An electron's wave function may have complex values. The density depends only on its magnitude, but its phase matters too: probability flows towards increasing phase. This gives the factor $i$ a visible meaning when two atomic orbitals are mixed.

Take a $p_z$ orbital, proportional to height $z$ near its atom, and add a little $p_x$, proportional to $x$. With a real coefficient, the sum $z+0.12x$ vanishes on a whole plane, the dashed line in (a). The result is still an ordinary p orbital, only tilted.

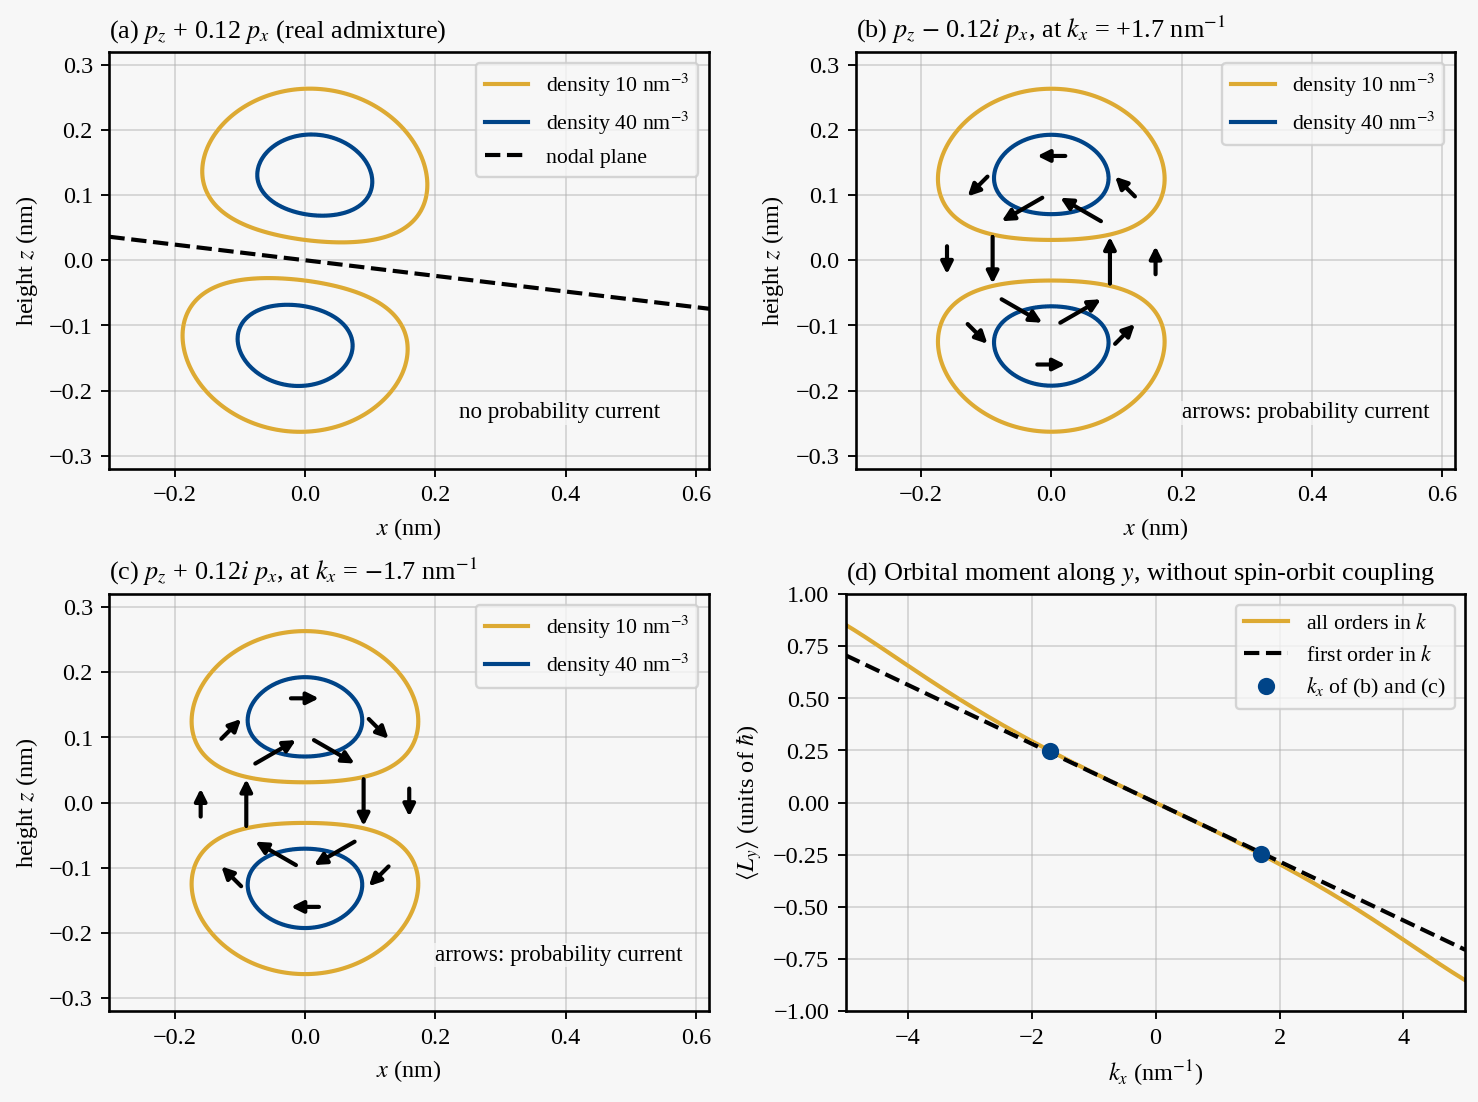

Now make the coefficient imaginary, as in (b). The sum $z-0.12ix$ has no nodal plane, since both parts must vanish separately. Follow its phase around the atom: $-90^\circ$ on the right, $0^\circ$ at the top, $+90^\circ$ on the left. The arrows follow this rise, and they cross the gap between the lobes, which the nodal plane in (a) forbids.

How much angular momentum does this carry? Split the mixture into two opposite whirls:

$$p_z-0.12i\,p_x=0.56\,(p_z-i\,p_x)+0.44\,(p_z+i\,p_x).$$

The whirls carry $-\hbar$ and $+\hbar$ along $y$. Weighting each by its squared coefficient gives

$$\frac{\langle L_y\rangle}{\hbar}\approx-\frac{0.56^2-0.44^2}{0.56^2+0.44^2}.$$

Work this out and compare it with the right-hand dot in (d), which comes from a fuller calculation for a model metal surface built from p orbitals alone. They agree to about 5%. Yet $p_x$ supplies only 1.4% of the mixture's weight: that share grows as the square of the small coefficient, the angular momentum as its first power.

In this model, the surface supplies the imaginary admixture when the electron travels along $x$ with wave number $k_x$. Reverse the travel and $-i$ becomes $+i$. Between (b) and (c) the density contours stay the same, while every arrow turns round.